\section*{Premises and conventions}

I take a conducting pillar of radius $a$, coaxial with a conducting plate whose inner radius $R$ is fixed, so that $0<a<R$. The gap $a<r<R$ holds a homogeneous, isotropic, linear dielectric of absolute permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, free of space charge. I leave out end effects, so the field is radial and depends on $r$ alone. A prime marks a quantity per unit length, $V>0$ is the potential of the pillar relative to the plate, and $\ln$ is the natural logarithm.

With a charge $Q'$ on the pillar, Gauss's law gives
\begin{equation}
E(r)=\frac{Q'}{2\pi\varepsilon r},\qquad
V=\int_a^R E\,dr=\frac{Q'}{2\pi\varepsilon}\ln\frac{R}{a},\qquad
C'=\frac{Q'}{V}=\frac{2\pi\varepsilon}{\ln(R/a)} .
\label{eq:basic}
\end{equation}
The field falls with $r$, so its largest value sits at the pillar surface, $r=a$. I require that this value not exceed a limit $E_m$. For any given $a$, both the field and the stored energy rise with $V$, so the greatest energy for that $a$ is reached when $E(a)=E_m$. At the limit,
\begin{equation}
Q'=2\pi\varepsilon aE_m,\qquad V(a)=E_m\,a\ln\frac{R}{a}.
\label{eq:limit}
\end{equation}
The question is which $a$ stores the greatest energy per length $U'$ when $R$, $\varepsilon$ and $E_m$ are held fixed.

\section*{Attempt 1 (wrong)}

This attempt ends in a wrong answer. I keep its lines numbered so that I can point to the one that fails.

\textbf{Line 1.} The stored energy per length is
\begin{equation}
U'=\tfrac12 C'V^2 .
\label{eq:half}
\end{equation}

\textbf{Line 2.} The energy grows with the voltage, so the pillar that sustains the greatest voltage also stores the greatest energy.

\textbf{Line 3.} I therefore maximise $V(a)$ from \eqref{eq:limit}:
\begin{equation}
\frac{dV}{da}=E_m\left(\ln\frac{R}{a}-1\right)=0
\quad\Longrightarrow\quad a=\frac{R}{e}.
\label{eq:vopt}
\end{equation}
The second derivative is $-E_m/a<0$ for every $a$ in the range, so this is the maximum of $V$.

\textbf{Line 4.} At $a=R/e$ the logarithm equals 1. The capacitance is $C'=2\pi\varepsilon$ and the voltage is $V=E_mR/e$, which gives
\begin{equation}
U'_{\text{claimed max}}=\frac{\pi\varepsilon E_m^2R^2}{e^2}
\qquad\text{(wrong as a maximum)}.
\label{eq:wrong}
\end{equation}

\section*{The symptom}

I test the claim on two pillars whose radii are simple fractions of $R$. From \eqref{eq:limit},
\begin{equation}
V(R/4)=\frac{E_mR}{4}\ln 4=\frac{E_mR}{2}\ln 2=V(R/2).
\end{equation}
The two pillars sustain the same voltage at the same largest field. Their capacitances differ, because $\ln 4=2\ln 2$: the thicker pillar has twice the capacitance of the thinner one. By \eqref{eq:half} it stores twice the energy at the same voltage. The sustainable voltage therefore does not determine the stored energy, and a ranking by voltage cannot serve as a ranking by energy.

The pillar with $a=R/2$ also beats the claimed maximum outright. Its energy is
\begin{equation}
U'(R/2)=\frac12\,\frac{2\pi\varepsilon}{\ln 2}\left(\frac{E_mR\ln 2}{2}\right)^2
=\frac{\ln 2}{4}\,\pi\varepsilon E_m^2R^2 .
\end{equation}
The coefficient of $\pi\varepsilon E_m^2R^2$ is 0.1733 here, against 0.1353 in \eqref{eq:wrong}. The voltage coefficient, $V/(E_mR)$, is 0.3466 here, against 0.3679 at $a=R/e$. A pillar with a lower voltage stores more energy than the supposed best one.

\section*{The faulty line}

Line 2 is at fault. The energy grows with voltage when $C'$ is fixed, that is, for one given pillar. Line 3 then varies the pillar, and $C'$ varies with it.

Logarithmic slopes show what was dropped. With $\ell=\ln(R/a)$, so that $d\ell/d\ln a=-1$, I get
\begin{equation}
\frac{d\ln C'}{d\ln a}=\frac1\ell,\qquad
\frac{d\ln V}{d\ln a}=1-\frac1\ell,
\end{equation}
and hence, from \eqref{eq:half},
\begin{equation}
\frac{d\ln U'}{d\ln a}=\frac1\ell+2\left(1-\frac1\ell\right)=2-\frac1\ell .
\label{eq:slope}
\end{equation}
At $a=R/e$, where $\ell=1$, the voltage slope is zero but the capacitance slope is 1. The energy slope is then also 1. If I thicken the pillar slightly from there, the voltage is unchanged to first order while the capacitance rises to first order, so the energy rises. Line 3 solved the voltage problem correctly, but the energy problem has a different stationary condition.

\section*{Mended derivation}

I start again from the energy density of the field, which does not pass through the voltage at all. At the limit the field is $E(r)=E_ma/r$, so
\begin{equation}
U'(a)=\int_a^R\frac{\varepsilon}{2}\left(\frac{E_ma}{r}\right)^2 2\pi r\,dr
=\pi\varepsilon E_m^2a^2\int_a^R\frac{dr}{r}
=\pi\varepsilon E_m^2\,a^2\ln\frac{R}{a}.
\label{eq:energy}
\end{equation}
Inserting $C'$ and $V(a)$ in \eqref{eq:half} gives the same expression: one factor $\ln(R/a)$ from $V^2$ cancels the one in the denominator of $C'$.

Now I differentiate the quantity that is to be maximised:
\begin{equation}
\frac{dU'}{da}=\pi\varepsilon E_m^2\,a\left(2\ln\frac{R}{a}-1\right).
\label{eq:du}
\end{equation}
The bracket is positive for $a<R/\sqrt e$, zero at $a=R/\sqrt e$ and negative for $R/\sqrt e<a<R$. The energy thus rises up to that radius and falls beyond it, which makes the stationary point the maximum over the whole range:
\begin{equation}
a_U=\frac{R}{\sqrt e},\qquad
U'_{\max}=\frac{\pi\varepsilon E_m^2R^2}{2e}.
\label{eq:best}
\end{equation}

The slopes confirm the balance. At $a_U$ I have $\ell=1/2$, so the capacitance slope is $2$ and the voltage slope is $-1$. The voltage enters the energy squared, and $2+2(-1)=0$.

The two optima belong to two questions:
\begin{equation}
a_V=\frac{R}{e}\ \text{ for the greatest } V,\qquad
a_U=\frac{R}{\sqrt e}\ \text{ for the greatest } U'.
\end{equation}
The charge shows why $a_U$ is the larger. Since $U'=\tfrac12Q'V$ and $Q'=2\pi\varepsilon aE_m$ grows in proportion to $a$, the energy optimum gives up some voltage in exchange for charge.

The plot below shows the stored energy and the sustainable voltage against the pillar radius, each divided by its own greatest value, with $R$, $\varepsilon$ and $E_m$ held fixed. The voltage peaks at $a/R=1/e=$ 0.368, where the energy is still rising and has reached 73.6\% of its maximum. The energy peaks at $a/R=1/\sqrt e=$ 0.607, where the voltage is already falling.

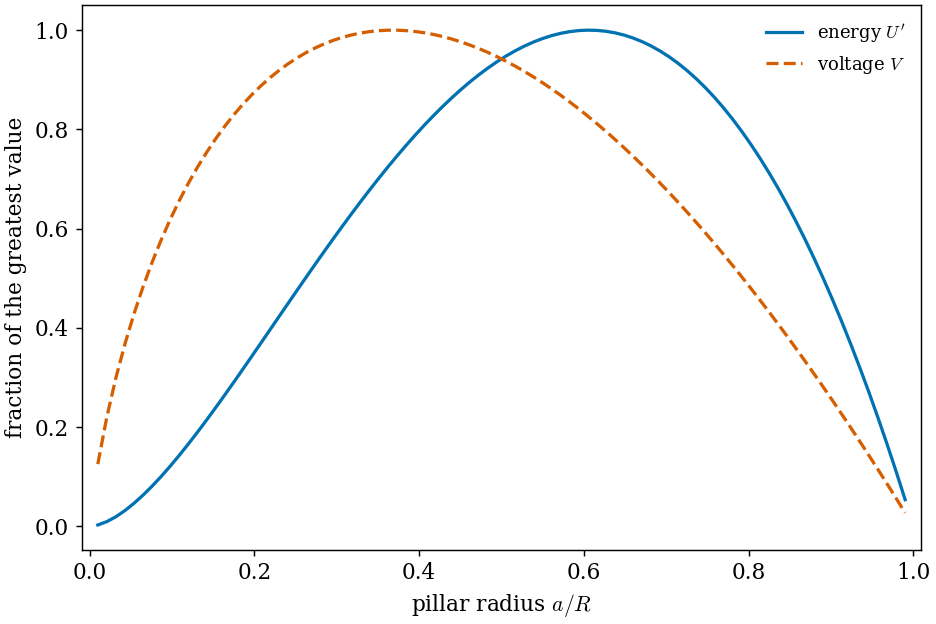

\section*{Cost of a wrong radius}

To measure the cost of any radius, I write $a=a_Ue^{t}$, so that $\ln(R/a)=\tfrac12-t$. Dividing \eqref{eq:energy} by $U'_{\max}$ gives
\begin{equation}
\frac{U'(a)}{U'_{\max}}=(1-2t)\,e^{2t},\qquad t=\ln\frac{a}{a_U}<\frac12 .
\label{eq:cost}
\end{equation}
Its derivative with respect to $t$ is $-4t\,e^{2t}$, which changes sign at $t=0$, from positive to negative, in agreement with \eqref{eq:best}. The slip puts $a_V$ in place of $a_U$, which means $t=-1/2$, and
\begin{equation}
\frac{U'(a_V)}{U'_{\max}}=\frac{2}{e}.
\label{eq:ratio}
\end{equation}
This ratio contains neither $R$ nor $\varepsilon$ nor $E_m$. Under the stated premises, the slip costs the same fraction of the energy for every plate radius, permittivity and field limit.

\section*{Size of the error in the oxide-filled trench}

I now take a trench capacitor with plate radius $R=$ 100 nm and a field limit of 0.5 V/nm, which is 5 MV/cm. The filling is a model SiO$_2$ with an assumed relative permittivity $\varepsilon_r=$ 4. The charges and energies below rest on that assumption; the radii and voltages do not depend on it.

I give charge per length in elementary charges $q$ per nanometre and energy per length in electronvolts per nanometre. In these units, half the product of the voltage and charge columns is the energy column.

\begin{center}
\begin{tabular}{lcccc}
\hline
Pillar & $a$ (nm) & $V$ (V) & $Q'$ ($q$/nm) & $U'$ (eV/nm)\\
\hline
$R/4$ & 25 & 17.3 & 17.4 & 150\\
$R/e$ (greatest $V$) & 36.8 & 18.4 & 25.5 & 235\\
$R/2$ & 50 & 17.3 & 34.7 & 301\\
$R/\sqrt e$ (greatest $U'$) & 60.7 & 15.2 & 42.1 & 319\\
\hline
\end{tabular}
\end{center}

The wrong attempt picks a pillar of radius 36.8 nm where 60.7 nm is best. The radius is too small by 23.9 nm, or 39.3\% of the correct value. The stored energy is 235 eV/nm instead of 319 eV/nm, a shortfall of 84.4 eV/nm or 26.4\%. To recover the lost energy without changing the radius, I would have to lengthen the capacitor by the factor $e/2=$ 1.36.

The reverse confusion has its own price. If I wanted the greatest voltage and chose $a_U$, the sustainable voltage would be
\begin{equation}
\frac{V(a_U)}{V(a_V)}=\frac{\sqrt e}{2}
\end{equation}
of the greatest one: 15.2 V instead of 18.4 V, a shortfall of 17.6\%.

\section*{Which question has the answer $R/e$}

The radius $R/e$ also solves a problem in which the voltage is prescribed and the largest field is to be kept as low as possible. From \eqref{eq:basic},
\begin{equation}
E(a)=\frac{V}{a\ln(R/a)} .
\end{equation}
The denominator is greatest at $a=R/e$ by \eqref{eq:vopt}, so the lowest attainable peak field is $eV/R$, where $e$ is the base of the natural logarithm. Stored energy does not enter that problem. When the energy at a limited field is the target, the function to differentiate is $a^2\ln(R/a)$, and the pillar radius is $R/\sqrt e$.